\section{The small-loss assumption in reduced range scaling}

\subsection{Scaling law and the assumption examined}

An ion of atomic number $Z_1$, mass $M_1$ and energy $E$ slows down in an amorphous target of atomic number $Z_2$, atomic mass $M_2$ and atomic density $N$. Let $R(E)$ be its mean path length, measured along the trajectory from energy $E$ to rest. The reduced energy and the reduced path are
\begin{equation}
\varepsilon=\frac{a M_2 E}{Z_1Z_2C(M_1+M_2)},\qquad
\rho=\pi a^2N\gamma R,\qquad
\gamma=\frac{4M_1M_2}{(M_1+M_2)^2},
\label{red}
\end{equation}
with $C=q_e^2/(4\pi\epsilon_0)$ and $q_e$ the elementary charge. The screening length is
\begin{equation}
a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{(Z_1^{2/3}+Z_2^{2/3})^{1/2}},
\label{screen}
\end{equation}
where $a_0$ is the Bohr radius. Lindhard, Scharff and Schiott scaling states that
\begin{equation}
\rho_0(\varepsilon)=\int_0^{\varepsilon}\frac{de}{s(e)},\qquad s(e)=s_n(e)+k\,e^{1/2},
\label{lss}
\end{equation}
where $s_n$ is the reduced nuclear stopping and $k\,e^{1/2}$ the reduced electronic stopping. If $s_n$ is the same function for all pairs of ion and target, the curves $\rho_0(\varepsilon)$ form a family with the single label $k$.

The assumption examined here is that each nuclear collision removes a small part of the ion's energy. The other premises are kept: collisions are binary, elastic and independent; target atoms are at rest and randomly placed; electronic loss is continuous and does not deflect the ion.

\subsection{Where the assumption enters}

Let $d\sigma$ be the cross section for transfer of an energy $T$ to a target atom, and $S_e$ the electronic stopping cross section. Over a short path $dR$ the ion suffers a collision of this kind with probability $N\,d\sigma\,dR$, and it loses $NS_e\,dR$ to electrons. The mean path from the start of the step equals $dR$ plus the mean path that remains after it:
\begin{equation}
R(E)=dR+R(E)-NS_eR'(E)\,dR-N\,dR\int d\sigma\,[R(E)-R(E-T)].
\end{equation}
Division by $dR$ gives
\begin{equation}
N\int d\sigma\,[R(E)-R(E-T)]+NS_eR'(E)=1 .
\label{full}
\end{equation}
If the total cross section diverges at small $T$, a lower cut-off is used in this derivation and then removed. The bracket is proportional to $T$ at small $T$, so the integral in \eqref{full} converges whenever the nuclear stopping cross section does.

The small-loss assumption is the replacement
\begin{equation}
R(E)-R(E-T)\;\to\;T\,R'(E).
\label{replace}
\end{equation}
It turns \eqref{full} into $N\left(\int T\,d\sigma+S_e\right)R'=1$, whose integral is \eqref{lss} in reduced variables. Dropping the assumption means keeping the bracket.

For a screened Coulomb potential the scattering is described here, in Lindhard's approximation, by one function $f$ of the variable $x=\varepsilon(T/T_m)^{1/2}$, where $T_m=\gamma E$ is the largest transfer:
\begin{equation}
d\sigma=\pi a^2\frac{f(x)}{x^2}\,dx,\qquad 0<x\le\varepsilon .
\label{dsig}
\end{equation}
A transfer $T$ lowers the reduced energy by
\begin{equation}
\eta=\varepsilon\,\frac{T}{E}=\frac{\gamma x^2}{\varepsilon}.
\end{equation}
Insertion into \eqref{full}, with $R=\rho/(\pi a^2N\gamma)$, gives the equation
\begin{equation}
\mathcal L[\rho]\equiv\int_0^{\varepsilon}\frac{f(x)}{\gamma x^2}
\left[\rho(\varepsilon)-\rho\!\left(\varepsilon-\frac{\gamma x^2}{\varepsilon}\right)\right]dx
+k\,\varepsilon^{1/2}\rho'(\varepsilon)=1,
\label{L}
\end{equation}
with $\rho(0)=0$. The mass factor $\gamma$ remains in it. At fixed $\varepsilon$ and $k$, the limit $\gamma\to0$ turns the first term into $s_n\rho'$, with
\begin{equation}
s_n(\varepsilon)=\frac1\varepsilon\int_0^\varepsilon f(x)\,dx .
\label{sn}
\end{equation}
The one-parameter law \eqref{lss} is therefore the limit $\gamma\to0$ of \eqref{L}, and $\gamma$ is the parameter in which to expand.

\subsection{The first correction}

The Taylor series of the bracket in \eqref{L} is $\eta\rho'-\frac12\eta^2\rho''+\dots$. Its second term brings in the second moment of the energy loss,
\begin{equation}
\int_0^\varepsilon\frac{f(x)}{\gamma x^2}\,\eta^2\,dx=\gamma w(\varepsilon),\qquad
w(\varepsilon)=\frac1{\varepsilon^2}\int_0^\varepsilon x^2f(x)\,dx .
\label{w}
\end{equation}
The term of order $\eta^n$ carries a factor $\gamma^{n-1}$. To first order in $\gamma$, then,
\begin{equation}
s\,\rho'-\frac{\gamma}{2}\,w\,\rho''=1 .
\end{equation}
Set $\rho=\rho_0+\gamma\rho_1$. The terms without $\gamma$ give $\rho_0'=1/s$. Those linear in $\gamma$ give $s\rho_1'=\frac12w\rho_0''$, and $\rho_0''=-s'/s^2$. Hence
\begin{equation}
\rho(\varepsilon)=\int_0^\varepsilon\frac{de}{s(e)}
-\frac{\gamma}{2}\int_0^\varepsilon\frac{w(e)\,s'(e)}{s(e)^3}\,de+O(\gamma^2).
\label{main}
\end{equation}
Two pairs of ion and target that share $k$ but differ in $\gamma$ no longer share a curve. The family has two labels, $k$ and $\gamma$.

The ratio of the integrands shows what sets the size of the correction:
\begin{equation}
\frac{\gamma\rho_1'}{\rho_0'}=-\frac12\;\frac{\gamma w}{\varepsilon s}\;\frac{d\ln s}{d\ln\varepsilon}.
\label{local}
\end{equation}
The middle factor measures the hardness of the collisions. With $s_n$ in place of $s$ it is the mean fractional loss per collision, each collision being weighted by the energy it removes. The last factor is the logarithmic slope of the stopping. Hard collisions alone do not change the mean path: if $s$ is constant, $\rho=\varepsilon/s$ is linear, the replacement \eqref{replace} is an identity, and $\rho_0$ solves \eqref{L} for any $\gamma$.

The sign follows from the same picture. Where $s$ rises with energy, $\rho_0'$ is larger at lower energies. A single large loss then removes a stretch of energy that would have given more path than $\eta\rho_0'(\varepsilon)$, and the local contribution to the first correction is negative. Where $s$ falls with energy, the local contribution is positive.

\subsection{Check on a power law}

Take $k=0$ and $f(x)=\lambda x^{1/3}$. Equations \eqref{sn} and \eqref{w} give
\begin{equation}
s_n=\frac34\lambda\varepsilon^{1/3},\qquad w=\frac3{10}\lambda\varepsilon^{4/3},\qquad
\rho_0=\frac2\lambda\,\varepsilon^{2/3}.
\end{equation}
The weighted fractional loss is $\gamma w/(\varepsilon s_n)=2\gamma/5$, the logarithmic slope is $1/3$, and \eqref{local} gives a relative correction $-\gamma/15$ at every energy.

The full equation can be solved here as well. The trial form $\rho=A\rho_0$ satisfies \eqref{L} if
\begin{equation}
\frac1A=\frac2\gamma\int_0^1u^{-5/3}\left[1-(1-\gamma u^2)^{2/3}\right]du
=1+\frac{\gamma}{15}+O(\gamma^2),
\label{A}
\end{equation}
which agrees with the first-order result.

\subsection{Antimony in amorphous silicon}

For antimony in silicon $Z_1=51$ and $Z_2=14$, with masses of 120.904 amu and 28.086 amu. Then $\gamma=0.612$, which is not a small number, and the screening length is 0.106 \AA. The electronic stopping cross section is taken in the Lindhard--Scharff form
\begin{equation}
S_e=8\pi C a_0\,\frac{Z_1^{7/6}Z_2}{(Z_1^{2/3}+Z_2^{2/3})^{3/2}}\,\frac{v}{v_0},
\qquad v=\left(\frac{2E}{M_1}\right)^{1/2},
\label{Se}
\end{equation}
with $v_0$ the Bohr velocity, under the condition $v<v_0Z_1^{2/3}$. The condition is met up to 1000 keV. Since $S_e\propto E^{1/2}$, the definitions \eqref{red} give
\begin{equation}
k=\left(\frac{\varepsilon}{E}\right)^{1/2}\frac{S_e/E^{1/2}}{\pi a^2\gamma}=0.114.
\end{equation}

The scattering function is an assumed one,
\begin{equation}
f(x)=\lambda x^{1/3}\left[1+(2\lambda x^{4/3})^{2/3}\right]^{-3/2},
\label{f}
\end{equation}
with the assumed value $\lambda=1.309$. It tends to $\lambda x^{1/3}$ at small $x$ and to the Rutherford form $1/(2x)$ at large $x$. The numbers below are those of this model. With $B^2=(2\lambda\varepsilon^{4/3})^{2/3}$ and $y=B^2/(1+B^2)$, the substitution $x=\varepsilon v^{9/8}$ (here $v$ is an integration variable) turns \eqref{sn} and \eqref{w} into Euler integrals of the hypergeometric function, and Pfaff's transformation gives
\begin{equation}
s_n=\frac34f(\varepsilon)\,{}_2F_1\!\left(1,\tfrac32;\tfrac52;y\right),\qquad
w=\frac3{10}\,\varepsilon f(\varepsilon)\,{}_2F_1\!\left(1,\tfrac32;\tfrac{19}4;y\right).
\end{equation}
The slope needed in \eqref{main} follows from $(\varepsilon s_n)'=f$:
\begin{equation}
s'(\varepsilon)=\frac{f(\varepsilon)-s_n(\varepsilon)}{\varepsilon}+\frac{k}{2\varepsilon^{1/2}} .
\end{equation}

The table lists the path $R_0$ from \eqref{lss}, the first correction $\gamma\rho_1/\rho_0$ from \eqref{main}, and a residual $r$ defined in the next subsection. An assumed atomic density of 5 × 10²² cm$^{-3}$ converts $\rho_0$ into $R_0$; it cancels from the relative correction.

\begin{center}
\begin{tabular}{ccccc}
\hline
$E$ (keV) & $\varepsilon$ & $R_0$ (nm) & $\gamma\rho_1/\rho_0$ (\%) & $r$ (\%)\\
\hline
50 & 0.0971 & 30.6 & $-3.079$ & $0.429$\\
100 & 0.194 & 51.2 & $-2.500$ & $0.279$\\
200 & 0.388 & 89.4 & $-1.721$ & $0.128$\\
500 & 0.971 & 202 & $-0.625$ & $-0.010$\\
1000 & 1.94 & 400 & $-0.091$ & $-0.056$\\
\hline
\end{tabular}
\end{center}

At 50 keV the weighted mean fractional loss $\gamma w/(\varepsilon s_n)$ is 23.0 \%. The correction to the path is smaller because \eqref{local} multiplies such a fraction by one half and by the logarithmic slope of $s$, which is 0.203 at this energy.

The total stopping has a maximum at $\varepsilon=0.485$, or 250 keV. Below it the slope $s'$ is positive and each energy interval shortens the path. Above it the slope changes sign; it is still negative at 1000 keV. The contributions from the upper part of the energy range therefore offset those from the lower part, while $\rho_0$ in the denominator keeps growing. Both effects reduce the magnitude of the relative correction between 50 keV and 1000 keV.

The offsetting of the lower part of the energy range by the upper part is seen in the figure, which plots the local ratio \eqref{local} and the relative correction to the whole path against energy for antimony in silicon, with $\gamma=0.612$ and $k=0.114$ held fixed. The local ratio changes sign at the maximum of the stopping, while the correction to the whole path is still negative at 1000 keV.

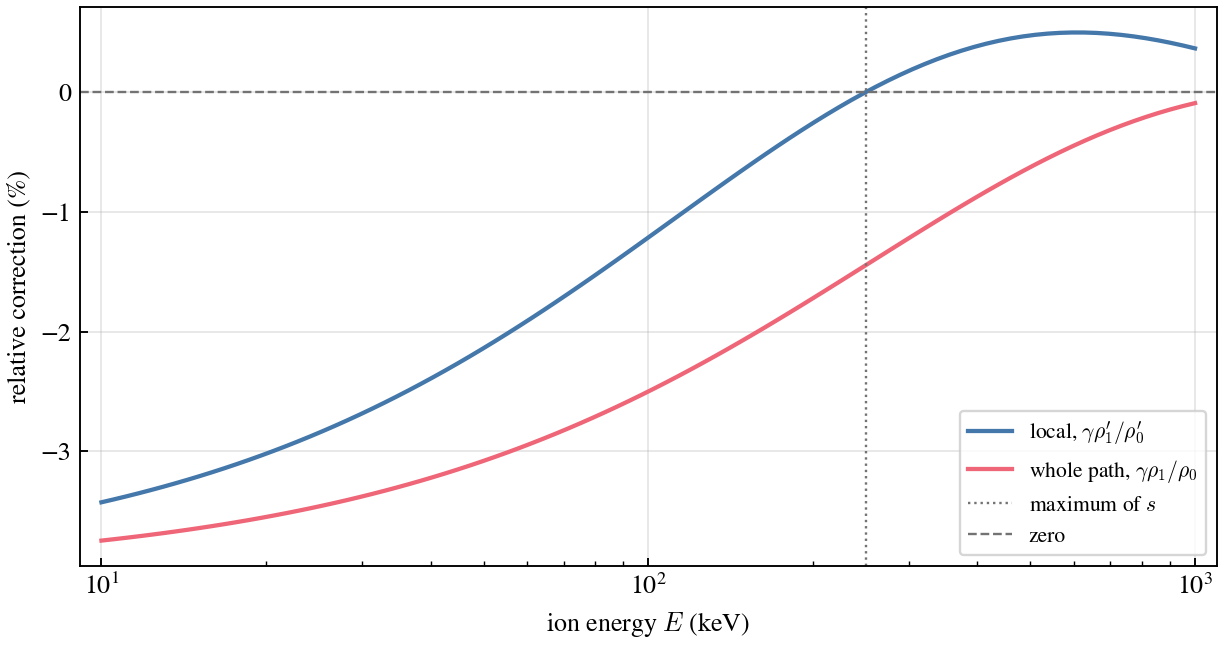

\subsection{Control of the higher orders}

Because $\gamma$ is not small, the first-order result needs a check against the full equation. Let $\rho_a=\rho_0+\gamma\rho_1$ and define the residual
\begin{equation}
r(\varepsilon)=\mathcal L[\rho_a](\varepsilon)-1 .
\end{equation}
It is computed with the actual $\gamma$. Integration by parts in \eqref{L} leaves derivatives of $\rho$ alone:
\begin{equation}
\mathcal L[\rho]=\frac2\varepsilon\int_0^\varepsilon x\,H(x)\,
\rho'\!\left(\varepsilon-\frac{\gamma x^2}\varepsilon\right)dx+k\varepsilon^{1/2}\rho'(\varepsilon),
\qquad H(x)=\int_x^\varepsilon\frac{f(z)}{z^2}\,dz .
\label{parts}
\end{equation}
The boundary terms vanish, since $H(\varepsilon)=0$ and $H(x)\,x^2\to0$ as $x\to0$.

A bound on $r$ bounds the error of $\rho_a$. Suppose $|r|\le\delta<1$ at all reduced energies from zero up to $\varepsilon$, and let $D=\rho_a-(1+\delta)\rho$. Then $D(0)=0$ and $\mathcal L[D]=r-\delta\le0$. If $D$ were positive anywhere in the interval, it would have a positive maximum; let $\varepsilon_m$ be the lowest energy at which this maximum is reached. There $D(\varepsilon_m)$ exceeds $D$ at all lower energies, and $D'(\varepsilon_m)\ge0$. As $f>0$, this makes $\mathcal L[D]$ positive at $\varepsilon_m$, a contradiction. So $\rho_a\le(1+\delta)\rho$. The same argument applied to $(1-\delta)\rho-\rho_a$ gives the other side, and
\begin{equation}
\frac{\rho_a}{1+\delta}\le\rho\le\frac{\rho_a}{1-\delta}.
\label{bound}
\end{equation}

The residual was evaluated at the five energies of the table, at 1 keV and 10 keV, and in the limit $\varepsilon\to0$. In that limit the electronic term drops out relative to the nuclear one, $f$ becomes the power law treated above, and $r\to(1-\gamma/15)/A-1$. The largest magnitude among these eight values is 0.761 \%. The estimates that follow take it as $\delta$, on the premise that the sampled values represent the whole interval.

At 50 keV the first correction exceeds $\delta$ in magnitude, so its sign is secured under this premise. By \eqref{bound}, the mean path is shorter than the scaling law gives by between 2.3 \% and 3.8 \%. At 1000 keV the first correction is smaller than $\delta$, and its sign is not secured. The relative change of the path then lies between $-0.85$ \% and $0.67$ \%.

Within this model the small-loss assumption thus lengthens the predicted path of antimony at the low end of the energy range, by an amount that depends on $\gamma$ as well as on $k$.